WKB transmission of a gated exponential Schottky barrier

The model is a two-dimensional channel of thickness t_s on a gate oxide of thickness t_ox. The metal contact ends at x = 0 and the channel fills x > 0. The permittivities are ε_s (in the plane of the channel) and ε_ox (across the oxide). V(x) is the conduction-band edge measured from its value far from the contact, so V(∞) = 0 and V(0) = Φ. The energy E of motion along x is measured from the same far band edge, with 0 < E < Φ, and m is the effective mass along x. The claim is

V(x) = Φ exp(−x/L), L = √(ε_s t_s t_ox/ε_ox),

T = exp(−S), S = (4L√(2m)/ħ) [√(Φ − E) − √E arctan √((Φ − E)/E)].

Convention: T denotes the exponential factor of the transmission, with the prefactor set to 1.

Shared electrostatic premises: the potential is uniform across the channel thickness, the oxide field is vertical, no flux leaves through the top surface, and the channel charge does not vary with x. Let u(x) be the deviation of the electrostatic potential from its far value. By linearity, u obeys the charge-free problem with the gate at u = 0. For an electron, V = −e u, where e is the elementary charge.

ROUTE A: GAUSS'S LAW AND A DIRECT WKB INTEGRAL

Step A1. The barrier shape

Take a channel slice of length dx and unit width. Flux enters and leaves through its two ends, and flux leaves through the oxide.

Pause and predict: which differential equation follows when the total outward flux is zero?

The ends contribute −ε_s t_s u″ dx and the oxide contributes (ε_ox/t_ox) u dx. Hence

ε_s t_s u″ = (ε_ox/t_ox) u, or u″ = u/L².

The solution that vanishes far away is u(0) exp(−x/L). Multiplying by −e gives V = Φ exp(−x/L).

Step A2. The decay of the wave

Under the barrier, ψ″ = κ²ψ with κ = √(2m(V − E))/ħ. Put ψ = exp(−σ), which gives σ′² − σ″ = κ². The leading WKB step drops σ″, so the decaying wave has σ′ = κ. Between the contact and the turning point x_t, |ψ|² falls by the factor exp(−2∫κ dx). With the stated convention,

S = 2 ∫₀^{x_t} κ dx.

The turning point satisfies V(x_t) = E, so x_t = L ln(Φ/E).

Step A3. The integral

Pause and predict: which new variable removes both the exponential and the square root?

Take w = √(V − E). Then V = E + w², and dV = −V dx/L gives dx = −2L w dw/(E + w²). The limits run from w = √(Φ − E) at the contact to w = 0 at the turning point. Reversing them absorbs the minus sign:

S = (4L√(2m)/ħ) ∫₀^{√(Φ−E)} w²/(E + w²) dw.

Write w²/(E + w²) = 1 − E/(E + w²). The first term integrates to √(Φ − E), and the second to √E arctan √((Φ − E)/E). Their difference is the bracket in the claim.

ROUTE B: MINIMUM FIELD ENERGY AND THE BESSEL SOLUTION

Step B1. The barrier shape again

Dirichlet's principle states that the charge-free potential with fixed boundary values minimises the field energy. Per unit width, within the shared premises, this energy is

U = ½ ∫₀^∞ [ε_s t_s u′² + (ε_ox/t_ox) u²] dx.

Pause and predict: can the minimum be found without a second-order differential equation?

Complete the square, using u(∞) = 0:

U = ½ ε_s t_s ∫₀^∞ (u′ + u/L)² dx + ε_s t_s u(0)²/(2L).

The last term is fixed by the contact. The minimum therefore has u′ = −u/L, which again gives V = Φ exp(−x/L).

Step B2. The wave equation without a WKB step

Define z = z₀ exp(−x/(2L)), z₀ = 2L√(2mΦ)/ħ and ν = 2L√(2mE)/ħ. Since dz/dx = −z/(2L), the Schrödinger equation becomes

z² d²ψ/dz² + z dψ/dz = (z² − ν²)ψ.

This is the modified Bessel equation of order ±iν.

Pause and predict: which solution carries a wave away from the contact?

Far away z → 0, and I₋ᵢᵥ(z) → (z/2)^(−iν)/Γ(1 − iν), where the subscript denotes −iν. Its x dependence is exp(ikx) with k = ν/(2L) = √(2mE)/ħ. With the time factor exp(−iEt/ħ), this wave moves towards +x. So ψ = I₋ᵢᵥ(z), and its far intensity is 1/|Γ(1 − iν)|² = sinh(πν)/(πν).

Step B3. The wave at the contact

Set ν = z₀ sin θ, so sin θ = √(E/Φ) and 0 < θ < π/2. Schläfli's integral for z₀ > 0 reads

I₋ᵢᵥ(z₀) = (1/(2πi)) ∫ exp[h(t)] dt, h(t) = z₀(cosh t + i t sin θ),

from ∞ − iπ to ∞ + iπ. The starting point may be moved to ∞ − i(π − θ), because Re cosh t → −∞ throughout the strip between them. Run the path horizontally to −i(π − θ), up the imaginary axis to iπ, and out to ∞ + iπ.

Pause and predict: where on this path is the integrand largest?

On the axis put t = −iy. Then h = z₀(cos y + y sin θ) is real, and dh/dy = z₀(sin θ − sin y) is positive for −π < y < θ and negative for θ < y < π − θ. The maximum is at y = θ. On both horizontal parts Re h falls with distance from the axis. For z₀ → ∞ at fixed θ, Laplace's method gives

I₋ᵢᵥ(z₀) → exp(F)/√(2πz₀ cos θ), F = z₀(cos θ + θ sin θ).

A derivative with respect to z₀ at fixed ν inserts cosh t, which equals cos θ at the maximum. Therefore ψ′(0) → −κ₀ψ(0), with κ₀ = z₀ cos θ/(2L) = √(2m(Φ − E))/ħ.

Step B4. The flux ratio

Let the metal have a flat potential, the same mass m and wave number q. Its wave is a exp(iqx) + b exp(−iqx). Continuity of ψ and ψ′ gives a = ½[ψ(0) + ψ′(0)/(iq)], so

|a|² → ¼ |ψ(0)|² (1 + κ₀²/q²).

The transmitted flux divided by the incident flux is k sinh(πν)/(πν q|a|²). Inserting |ψ(0)|² gives

T_flux → [4qκ₀/(q² + κ₀²)] · 2 sinh(πν) exp(−2F).

Pause and predict: what does the growing factor sinh(πν) do to the exponent?

At fixed θ, ν grows with z₀ and 2 sinh(πν) → exp(πν). The exponent becomes −(2F − πν), where

2F − πν = 2z₀[cos θ − (π/2 − θ) sin θ].

Now z₀ cos θ = 2L√(2m(Φ − E))/ħ, z₀ sin θ = 2L√(2mE)/ħ, and π/2 − θ = arctan √((Φ − E)/E). Thus 2F − πν = S, and

T_flux → [4qκ₀/(q² + κ₀²)] exp(−S).

The bracket does not depend on L. Setting it to 1, as the convention requires, gives T = exp(−S).

WORKED CASE: 5-LAYER WSe₂ ON 10 nm Al₂O₃

Assign each layer half the 2H cell height c = 12.96 Å (compiled value, arXiv:1605.07067). Then t_s = 3.24 nm. Model the oxide as corundum with its c axis normal to the film, with relative permittivity 11.614 (compiled value, Stokey 2021). The other parameters are assumed: in-plane relative permittivity 15 for the channel, m = 0.4 electron masses, Φ = 0.4 eV and E = 0.1 eV. The results belong to this model:

L = 6.47 nm
x_t = 8.97 nm
S = 18.2
T = 1.30 × 10⁻⁸

Pause and predict: what happens to T if t_ox is divided by 4 while t_s, Φ and E stay fixed?

L is halved, so S is halved and T becomes its own square root, 1.14 × 10⁻⁴.

The plot below shows T = exp(−S) against t_ox for three energies E, with t_s = 3.24 nm, Φ = 0.4 eV and the mass and permittivities of the model held fixed. The vertical lines mark the two oxide thicknesses just compared. T falls as the oxide gets thicker, and on the logarithmic scale it falls more steeply at lower E.

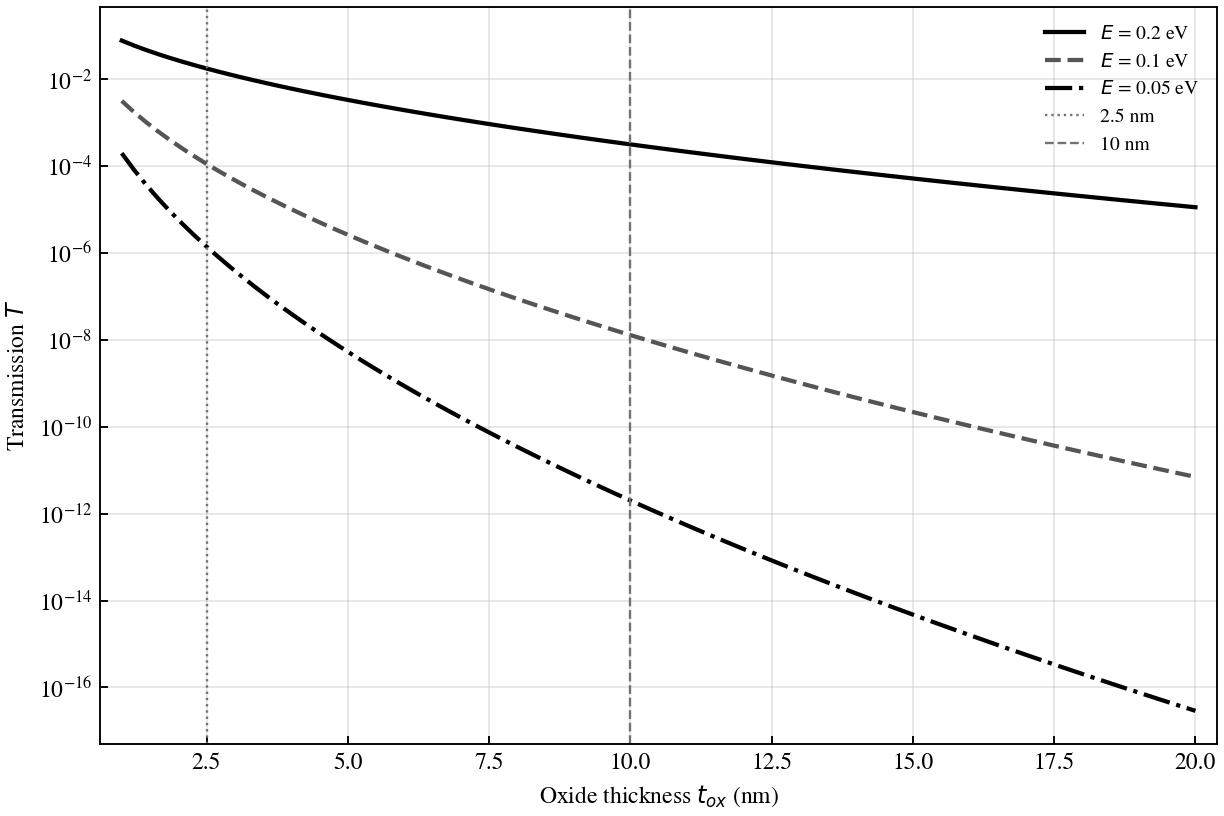

The Bessel solution also tests the asymptotic step. Assume q = κ₀, which makes the prefactor 2. The full flux ratio divided by 2 exp(−S) is 1.0122 for the model above. With L made 8 times larger at the same Φ, E and m, it is 1.0015, which is closer to 1.

WHAT EACH ROUTE ASSUMES

Both routes use the shared electrostatic premises, a single band with constant m, and 0 < E < Φ.

Route A further assumes that σ″ can be dropped against σ′² under the barrier. It takes the decay of |ψ|² between the contact and the turning point as the transmission, with prefactor 1. It needs no model of the metal.

Route B makes no WKB step in the wave equation. It assumes a flat metal potential, the same mass on both sides, and continuity of ψ and ψ′ at x = 0. Its asymptotic result holds for z₀ → ∞ at fixed E/Φ and fixed q. It gives the prefactor explicitly, and the convention then sets that prefactor to 1.